**One-photon exchange with full retardation: gauge invariance and the 2p1/2–2s interval of Li-like Bi⁸⁰⁺**

**Premises and conventions**

Units are ħ = c = 1; the electron has mass m and charge −e, and α = e²/4π. Every orbital is an eigenstate of one Dirac Hamiltonian h = α·p + βm + V(r) with a local potential V. Bold type is not used: α₁, α₂, αᵢ and α·k contain Dirac matrices, while a bare α is the coupling constant. The unperturbed state is a determinant of such orbitals. Radiative terms are left out, and energies are real parts.

**Step 1. The kernel in Coulomb gauge**

The interaction consists of the instantaneous Coulomb repulsion and H' = e α·A with transverse A. Second-order perturbation theory gives

ΔE₂ = −(i/2) ∫dt ⟨T H'(t)H'(0)⟩.

By Wick's theorem, photon exchange is the term in which the photon operators are contracted and the electron operators are not. Let electron 1 go from a to Pa and electron 2 from b to Pb, where P is the identity or the swap. Then ε_Pa + ε_Pb = ε_a + ε_b. With ω = ε_Pa − ε_a, the two assignments of the vertices cancel the factor 1/2. A mode of wave number k contributes the time integral

−i ∫dt exp(iωt − ik|t|) = −1/(k−ω) − 1/(k+ω) = −2k/(k²−ω²), with k → k − i0.

The mode normalisation supplies e²/(2k) = 4πα/(2k), and the polarisation sum is δᵢⱼ − kᵢkⱼ/k². Adding the Coulomb repulsion gives

I_C(ω) = 4πα ∫d³k/(2π)³ exp[ik·(r₁−r₂)] { 1/k² − [α₁·α₂ − (α₁·k)(α₂·k)/k²]/(k²−ω²−i0) }.

Antisymmetry of the determinant gives

ΔE = Σ_P (−1)^P ⟨Pa Pb| I(ε_Pa−ε_a) |ab⟩.

**Step 2. Gauge invariance**

V is local, so it commutes with exp(ik·r), and [h, exp(ik·r)] = α·k exp(ik·r). Taking matrix elements between eigenstates of h:

- Electron 1: ⟨Pa|α·k exp(ik·r)|a⟩ = ω⟨Pa|exp(ik·r)|a⟩.
- Electron 2: ⟨Pb|α·k exp(−ik·r)|b⟩ = −(ε_Pb−ε_b)⟨Pb|exp(−ik·r)|b⟩ = ω⟨Pb|exp(−ik·r)|b⟩.

Hence (α₁·k)(α₂·k) may be replaced by ω² in the matrix element. The terms without α₁·α₂ combine to

1/k² + ω²/[k²(k²−ω²)] = 1/(k²−ω²).

The Fourier integral ∫d³k/(2π)³ 4π exp(ik·r)/(k²−ω²−i0) = exp(i|ω|r)/r then gives the Feynman-gauge kernel

I_F(ω) = α(1 − α₁·α₂) exp(i|ω|r₁₂)/r₁₂.

So I_C and I_F have equal matrix elements in both the direct and the swapped term. A further gauge change adds terms to the integrand that contain the factor ω − α₁·k or ω − α₂·k. Their matrix elements vanish by the same two relations.

**Step 3. One electron outside 1s²**

Let c run over the two 1s states, let v be the valence state, and now let ω = ε_v − ε_c. With n = r/r and a two-spinor χ, the orbitals are

s1/2: ψ = (Gχ, −iF σ·n χ)/(r√4π)
p1/2: ψ = (G σ·n χ, −iFχ)/(r√4π).

Define D = G_cG_v + F_cF_v, S = F_cG_v + G_cF_v, A = F_cG_v − G_cF_v and W = F_cG_v. Pauli algebra gives 4πr² ψ_c†αψ_v as the spinor matrix element of

2s: iA n + S n×σ
2p1/2: i[2W n(σ·n) − Sσ].

Multiply by exp(−ik·r) and average over directions, with z = kr and spherical Bessel functions j₀(z), j₁(z). Then 1 becomes j₀ and n becomes −i j₁ k/|k|. The tensor nᵢnⱼ acquires the transverse coefficient j₁/z and the longitudinal coefficient j₀ − 2j₁/z. The amplitudes for density (N), longitudinal current (L) and transverse current (T) are therefore

2s: N = ∫D j₀ dr, L = ∫A j₁ dr, T = ∫S j₁ dr
2p1/2: N = ∫D j₁ dr, L = ∫[S j₀ − 2W(j₀ − 2j₁/z)] dr, T = ∫[S j₀ − 2W j₁/z] dr.

Summed over the core spin, the squared moduli are N², L² and 2T². Step 2 states that kL = ωN.

In the direct term the currents of the two core electrons cancel and their densities add. Let ρ̃_n(k) = ∫(G_n²+F_n²) j₀ dr. Since 4πα d³k/(2π)³ integrates over angles to (2α/π)k²dk,

ΔE_v = (2α/π) { 2∫₀^∞ ρ̃_c ρ̃_v dk − ∫₀^∞ N² dk + 2 PV∫₀^∞ k²T²/(k²−ω²) dk }. (A)

PV denotes the principal value, which is the real part of the −i0 prescription. In Feynman gauge the last two terms read −PV∫k²(N²−L²−2T²)/(k²−ω²) dk. Inserting L = ωN/k returns (A).

**Step 4. The 1s² value**

For a point nucleus let ζ = Zα, γ = √(1−ζ²) and x = ζmr. The 1s functions are

G = √((1+γ)/2) g, F = −√((1−γ)/2) g, g² = ρ(x) = 2^(2γ+1) x^(2γ) e^(−2x)/Γ(2γ+1),

with ε = γm. Put v equal to one of the 1s states in (A). Its interaction with itself cancels between the direct and exchange terms, so the 1s² energy remains, with ω = 0. Here S = 2GF = −ζρ. Using (2/π)∫j_l(kr)j_l(kr')dk = r_<^l/[(2l+1)r_>^(l+1)],

ΔE(1s²) = αζm [C + (2/3)ζ²R], C = ∫∫ρρ'/x_>, R = ∫∫ρρ' x_</x_>².

For C, use ρ/x = (dρ/dx + 2ρ)/(2γ) and integrate by parts against Q(x) = ∫₀ˣρ:

C = 2∫(ρ/x)Q dx = (1/γ)(1 − ∫ρ²dx) = 1/γ − Γ(4γ+1)/[16^γ γ Γ(2γ+1)²].

At γ = 1, C = 5/8 and dC/dγ = −3/2 + (3/2)ln 2. Since γ = 1 − ζ²/2 + O(ζ⁴), C = 5/8 + (3/4)(1 − ln 2)ζ² + O(ζ⁴). At ζ = 0, R = 3/8, so the magnetic term is ζ²/4 to this order. With c restored,

ΔE(1s²) = α(Zα)mc² [5/8 + (1 − (3/4)ln 2)(Zα)² + …],

and the second coefficient is 0.4801.

**Step 5. The n = 2 functions**

Let κ = −1 for 2s and κ = +1 for 2p1/2. The radial equations in x are

dG/dx + κG/x = [(ε/m+1)/ζ + ζ/x]F
dF/dx − κF/x = [(1−ε/m)/ζ − ζ/x]G.

Insert G = x^γ e^(−x/𝒩)(a₀+a₁x) and F = x^γ e^(−x/𝒩)(b₀+b₁x). Matching powers of x gives 𝒩 = √(2+2γ), ε = m𝒩/2 and, up to normalisation,

a₀ = 𝒩(𝒩+κ)(𝒩−1−γ), a₁ = 𝒩+κ−1, b₀ = (γ+κ)a₀/ζ, b₁ = −ζa₁/[𝒩(1+𝒩/2)].

The condition ∫(G²+F²)dx = 1 fixes the norm. The energy ε does not depend on κ, so the interval without electron interaction is zero. The two three-electron states have opposite parity and do not mix, so (A) applies to each.

With q = k/(ζm), all amplitudes follow from

B_μ(q) = ∫₀^∞ x^μ e^(−Λx) j₀(qx) dx = Γ(μ) sin[μ arctan(q/Λ)]/[q(Λ²+q²)^(μ/2)], μ > −1, μ ≠ 0,

and from ∫x^μ e^(−Λx) j₁(qx) dx = −dB_(μ−1)/dq. With w = ω/(ζm) and H(q) = q²T², the principal value becomes a regular integral when the range q > w is mapped onto q < w:

PV∫₀^∞ H(q)/(q²−w²) dq = (1/w)∫₀¹ [H(w/s) − H(ws)]/(1−s²) ds.

**Step 6. Numerical illustration: Li-like Bi⁸⁰⁺**

The model has a point nucleus of infinite mass with Z = 83. This gives ζ = 0.6057, γ = 0.7957 and ω/(mc²) = 0.1518. The energy scale is αζmc² = 2258.55 eV. The terms of (A), in eV, are:

| Term | 2s | 2p1/2 |
|---|---|---|
| direct | 1162.44 | 1386.59 |
| Coulomb exchange | -75.39 | -40.36 |
| transverse exchange, retarded | 25.31 | 52.34 |
| sum | 1112.35 | 1398.56 |

The 1s² core energy is common to both states and cancels in the interval.

If ω were set to zero in both kernels, the exchange terms would differ by (2α/π)∫L²dk. The Feynman-gauge interval minus the Coulomb-gauge interval would then be 4.3 eV. With ω retained, the difference is zero by Step 2.

The plot below shows the integrand of this spurious exchange term against the scaled wave number k/(ζm), for Z = 83 and with L taken from the actual orbitals. The area under each curve is the energy by which the two gauges would disagree for that state if ω were set to zero in the kernels. Towards small k the 2p1/2 curve stays finite while the 2s curve goes to zero, so the errors do not cancel in the interval.

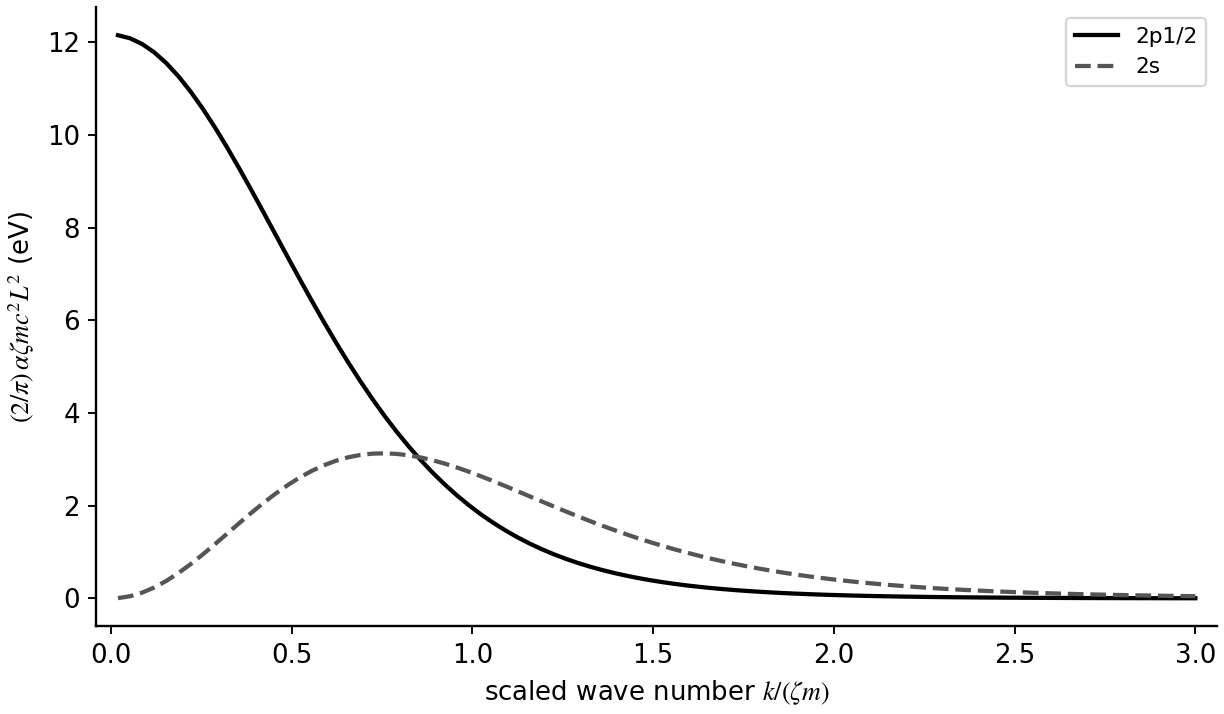

**Result:** in this model, one-photon exchange places 2p1/2 above 2s by **286.2 eV** in Li-like Bi⁸⁰⁺, in Coulomb and Feynman gauge alike.